## Gallium uptake with leaking methyl passivation

In a site-blocking model of atomic layer epitaxy from trimethylgallium, $\mathrm{Ga(CH_3)_3}$, methyl groups left on the surface block further gallium deposition. The uptake is self-limited if these groups stay. If they desorb during the exposure, sites reopen and deposition goes on. This section derives the uptake for a model GaAs(001) surface by two methods: a balance of surface coverages, and a count of events in the history of one site.

### Model and conventions

The surface has a fixed number $N_s$ of gallium sites. Two dimensionless quantities describe it at time $t$ after the exposure begins:

- $\theta(t)$ is the number of blocking methyl groups divided by $N_s$.
- $\Gamma(t)$ is the number of gallium atoms deposited since $t=0$ divided by $N_s$. This is the uptake in layers, so $\Gamma=1$ means as many deposited atoms as sites.

The premises are:

1. Gallium deposits on a methyl-free site at the constant rate $a>0$, and does not deposit on a blocked site.
2. Each deposition leaves one methyl group, which blocks one site. The other two methyl groups of the precursor leave in the same event.
3. A blocking methyl desorbs at the constant rate $d\ge 0$ and does not return. The site then accepts gallium at the rate $a$ again, whatever number of gallium atoms it has already received.
4. Deposited gallium stays on the surface.
5. The surface is free of methyl at the start, $\theta(0)=0$, and $\Gamma(0)=0$ by definition.

Both $a$ and $d$ are rates per site, with the unit $\mathrm{s^{-1}}$. Their sum is written

$$\lambda=a+d .$$

The result to be derived is

$$\boxed{\;\Gamma(t)=\frac{a d}{\lambda}\,t+\left(\frac{a}{\lambda}\right)^2\left(1-e^{-\lambda t}\right)\;}$$

### First derivation: balance of coverages

The methyl-free fraction of the surface is $1-\theta$. Gallium therefore arrives at the rate

$$\frac{d\Gamma}{dt}=a(1-\theta).$$

Each of these events adds one methyl, and desorption removes methyl at the rate $d\,\theta$. The methyl balance is

$$\frac{d\theta}{dt}=a(1-\theta)-d\,\theta=a-\lambda\theta .$$

Multiplication by the integrating factor $e^{\lambda t}$ gives

$$\frac{d}{dt}\left(\theta e^{\lambda t}\right)=a e^{\lambda t}.$$

Integration from $0$ to $t$ with $\theta(0)=0$ yields $\theta e^{\lambda t}=(a/\lambda)(e^{\lambda t}-1)$, so that

$$\theta(t)=\frac{a}{\lambda}\left(1-e^{-\lambda t}\right).$$

The methyl-free fraction follows from $1-a/\lambda=d/\lambda$:

$$1-\theta(t)=\frac{d}{\lambda}+\frac{a}{\lambda}e^{-\lambda t}.$$

The first term is the fraction of open sites that desorption maintains in the steady state. The second is the excess over this steady fraction that is still open at time $t$; it decays to zero. Insertion into the gallium rate and integration give

$$\Gamma(t)=a\int_0^t\left(\frac{d}{\lambda}+\frac{a}{\lambda}e^{-\lambda t'}\right)dt'
=\frac{ad}{\lambda}t+\frac{a^2}{\lambda^2}\left(1-e^{-\lambda t}\right),$$

which is the boxed result.

The count of methyl groups supplies a check. Every deposited gallium atom brought one blocking methyl, which is either still present or has desorbed. Hence

$$\Gamma(t)=\theta(t)+d\int_0^t\theta(t')\,dt'.$$

With the coverage found above, the number of desorbed methyl groups per site is

$$d\int_0^t\theta(t')\,dt'=\frac{ad}{\lambda}t-\frac{ad}{\lambda^2}\left(1-e^{-\lambda t}\right).$$

Adding $\theta(t)$ makes the coefficient of $1-e^{-\lambda t}$ equal to $a/\lambda-ad/\lambda^2=a(\lambda-d)/\lambda^2=a^2/\lambda^2$, in agreement with the direct integration.

### Second derivation: history of one site

The second method uses no equation for the coverage. It follows one site and counts the gallium atoms that it receives.

The site starts open. It waits for a first deposition, is blocked until its methyl desorbs, waits for a second deposition, and so on. For constant rates the two kinds of waiting time have the probability densities $a e^{-ax}$ and $d e^{-dx}$. Take first $d>0$. The Laplace transforms of the densities, for $s>0$, are

$$A(s)=\int_0^\infty a e^{-ax}e^{-sx}dx=\frac{a}{s+a},\qquad
D(s)=\int_0^\infty d e^{-dx}e^{-sx}dx=\frac{d}{s+d}.$$

Let $T_n$ be the time of the $n$th deposition. It is the sum of $n$ waits for gallium and $n-1$ waits for desorption. The waits are independent, so the density of their sum is a convolution, and its transform is a product:

$$\int_0^\infty g_n(t)e^{-st}dt=A(s)^n D(s)^{n-1},$$

where $g_n$ is the density of $T_n$.

Let $N(t)$ be the number of gallium atoms that the site has received by time $t$. The event $N(t)\ge n$ is the same as $T_n\le t$. The mean of a non-negative integer is the sum of its tail probabilities, so

$$M(t)\equiv\langle N(t)\rangle=\sum_{n=1}^{\infty}P(T_n\le t).$$

This series converges. Leaving out the waits for desorption can make $T_n$ shorter but not longer, so $P(T_n\le t)$ is at most the probability that $n$ gallium waits fit into $t$:

$$P(T_n\le t)\le\int_0^t\frac{a^n x^{n-1}}{(n-1)!}e^{-ax}dx\le\frac{(at)^n}{n!}.$$

The bound also makes the convergence uniform on every finite time interval. Since each term is continuous in $t$, so is $M(t)$.

The function $P(T_n\le t)$ is the time integral of $g_n$, and integration from zero divides a Laplace transform by $s$. All terms are non-negative, which permits the exchange of sum and integral. The transform of the mean is therefore a geometric series with the ratio $AD<1$:

$$\hat M(s)=\frac1s\sum_{n=1}^{\infty}A^nD^{n-1}=\frac{1}{s}\,\frac{A}{1-AD}.$$

Insertion of $A$ and $D$ gives

$$\frac{A}{1-AD}=\frac{a(s+d)}{(s+a)(s+d)-ad}=\frac{a(s+d)}{s(s+\lambda)},$$

and hence

$$\hat M(s)=\frac{a(s+d)}{s^2(s+\lambda)}.$$

The partial-fraction form is

$$\hat M(s)=\frac{C_2}{s^2}+\frac{C_1}{s}+\frac{C_0}{s+\lambda}.$$

Multiplication by $s^2$ and setting $s=0$ gives $C_2=ad/\lambda$. Multiplication by $s+\lambda$ and setting $s=-\lambda$ gives

$$C_0=\frac{a(d-\lambda)}{\lambda^2}=-\frac{a^2}{\lambda^2}.$$

For large $s$, $\hat M$ falls as $a/s^2$, so the terms in $1/s$ must cancel. This requires $C_1=-C_0=a^2/\lambda^2$. The three terms are the transforms of $C_2t$, $C_1$ and $C_0e^{-\lambda t}$. A continuous function is fixed by its Laplace transform, and therefore

$$M(t)=\frac{ad}{\lambda}t+\frac{a^2}{\lambda^2}\left(1-e^{-\lambda t}\right).$$

For $d=0$ a second deposition does not occur. The sum then has one term, $P(T_1\le t)=1-e^{-at}$, which is the same formula at $d=0$. The average of $N$ over the sites is the uptake $\Gamma$, and its expected value is $M(t)$. This completes the second derivation.

### Saturation and its loss

For $d=0$ the uptake is $\Gamma=1-e^{-at}$, which tends to one layer. For $d>0$ the methyl-free fraction stays above $d/\lambda$, so

$$\frac{d\Gamma}{dt}>\frac{ad}{\lambda}>0 .$$

The uptake then grows without bound and passes through one layer once. Saturation at one layer thus requires $d=0$.

At long times the uptake approaches the straight line

$$\Gamma_\infty(t)=vt+b,\qquad v=\frac{ad}{a+d},\qquad b=\left(\frac{a}{a+d}\right)^2 .$$

The slope satisfies $1/v=1/a+1/d$. This is the mean duration of one cycle of a site: a wait for gallium followed by a wait for desorption. The two rates follow from the line. Since $\sqrt b=a/\lambda$ and $1-\sqrt b=d/\lambda$,

$$a=\frac{v}{1-\sqrt b},\qquad d=\frac{v}{\sqrt b}\qquad(0<b<1).$$

At short times the expansion of the exponential gives

$$\Gamma(t)=at-\frac{a^2t^2}{2}+\frac{a^2(a+d)t^3}{6}+\dots$$

The desorption rate first appears in the third order, because an additional atom needs three events in sequence: a deposition, a desorption and another deposition. The initial slope and curvature therefore carry no information on $d$.

### How the gallium is distributed

The history of a site also gives the probabilities of its gallium count. A site has received no gallium with probability

$$P_0=e^{-at}.$$

It has received one atom and is still blocked if the first deposition occurred at some time $x$ and the methyl survived from $x$ to $t$. For $a\ne d$ this has the probability

$$P_{1b}=\int_0^t a e^{-ax}e^{-d(t-x)}dx=\frac{a}{a-d}\left(e^{-dt}-e^{-at}\right).$$

It has received one atom and is open again if the methyl left at some time $y$ and no second deposition followed:

$$P_{1f}=\int_0^t d\,P_{1b}(y)\,e^{-a(t-y)}dy
=\frac{ad}{a-d}\left[\frac{e^{-dt}-e^{-at}}{a-d}-t e^{-at}\right].$$

The fraction of sites that have received two or more atoms is expected to be

$$P_{\ge2}=1-P_0-P_{1b}-P_{1f}.$$

An uptake of one layer is consequently not a completed layer when $d>0$. At the moment when the mean count is one, the fraction $e^{-at}$ of sites is expected to be without gallium, and other sites must hold more than one atom to make up the mean.

### A model exposure at 800 K

Let the desorption rate follow the Arrhenius form

$$d=\nu\exp\left(-\frac{E}{k_BT}\right),$$

with an assumed prefactor $\nu$ of 10¹³ s⁻¹ and an assumed barrier $E$ of 2.2 eV. The deposition rate $a$ is assumed to be 2 s⁻¹, independent of temperature. The numbers below belong to this model surface.

At 800 K the formula gives $d$ = 0.138 s⁻¹. The steady methyl coverage $a/\lambda$ is 0.935, and the long-time uptake rate $v$ is 0.129 layers per second. The table lists the coverage, the uptake and $e^{-at}$. The last column is the expected fraction of sites that have received no gallium; it is also the amount by which the uptake would fall short of one layer if $d$ were zero.

| $t$ (s) | $\theta$ | $\Gamma$ (layers) | $e^{-at}$ |
|---:|---:|---:|---:|
| 1 | 0.825 | 0.901 | 0.135 |
| 2 | 0.922 | 1.12 | 0.0183 |
| 5 | 0.935 | 1.52 | 4.54 × 10⁻⁵ |
| 10 | 0.935 | 2.17 | 2.06 × 10⁻⁹ |

The uptake passes one layer between the first two rows. With $u=\lambda t$ and $p=a/\lambda$, the condition $\Gamma=1$ reads

$$p(1-p)u+p^2(1-e^{-u})=1 .$$

Its root is $u$ = 2.88, which corresponds to $t$ = 1.35 s. At this moment the expected fraction of sites without gallium is 0.0676.

After 5 s the expected fraction of sites that have received at least two atoms is $P_{\ge2}$ = 0.422. The surface has then taken up 1.52 layers, although at most one methyl blocks each site at any time.

At 700 K the same barrier and prefactor give $d$ = 0.00145 s⁻¹. After 10 s the uptake is 1.013 layers, compared with 2.168 layers at 800 K. The difference comes from methyl desorption alone, since $a$ is the same at both temperatures in this model.

The plot below shows the uptake $\Gamma(t)$ at 700 K, 750 K and 800 K, with $a$ = 2 s⁻¹ and the same barrier and prefactor throughout, together with the long-time line $vt+b$ for 800 K. The three curves rise almost together at first; then the one for 700 K stays close to one layer, while the one for 800 K joins its line and keeps climbing.

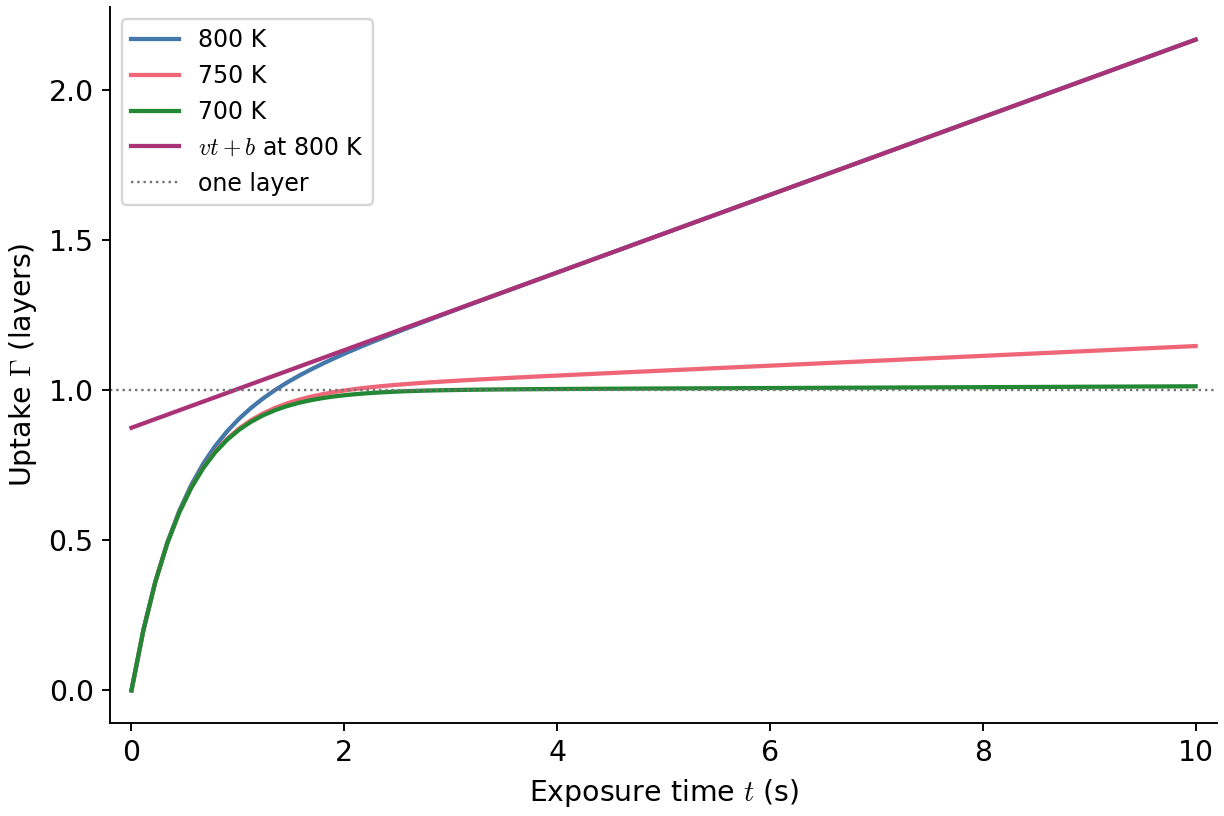

### What each route assumes

Both routes use the five premises stated at the beginning: constant rates, one blocking methyl per deposition, reopened sites that accept gallium, no loss of gallium, and an initially methyl-free surface. They differ in what they require beyond these premises and in what they deliver.

**The coverage balance** treats $\theta$ and $\Gamma$ as differentiable functions of time. It assumes that the total deposition rate is proportional to the methyl-free fraction and that the total desorption rate is proportional to the methyl coverage. It does not ask which site a given methyl occupies. A methyl may move to another open site without changing the derivation, provided that it continues to block one site and that the two rates keep their values. The balance gives the total uptake but not the distribution of gallium counts over the sites.

**The site history** assumes that a methyl blocks the site of its own deposition until it desorbs. It further assumes that successive waiting times at a site are independent and that they have exponential densities. The expected uptake needs no independence between different sites, because the mean of a sum is the sum of the means. To identify the uptake of a single large surface with this expected value, one may assume independent sites and apply the law of large numbers. In return, this route gives the probabilities $P_0$, $P_{1b}$, $P_{1f}$ and $P_{\ge2}$.

The exponential densities enter the second route through $A(s)$ and $D(s)$. The step

$$\hat M(s)=\frac{A(s)}{s\,[1-A(s)D(s)]}$$

itself rests on the independence of the waits and the convergence of the series. With the exponential densities it leads to the same uptake as the coverage balance.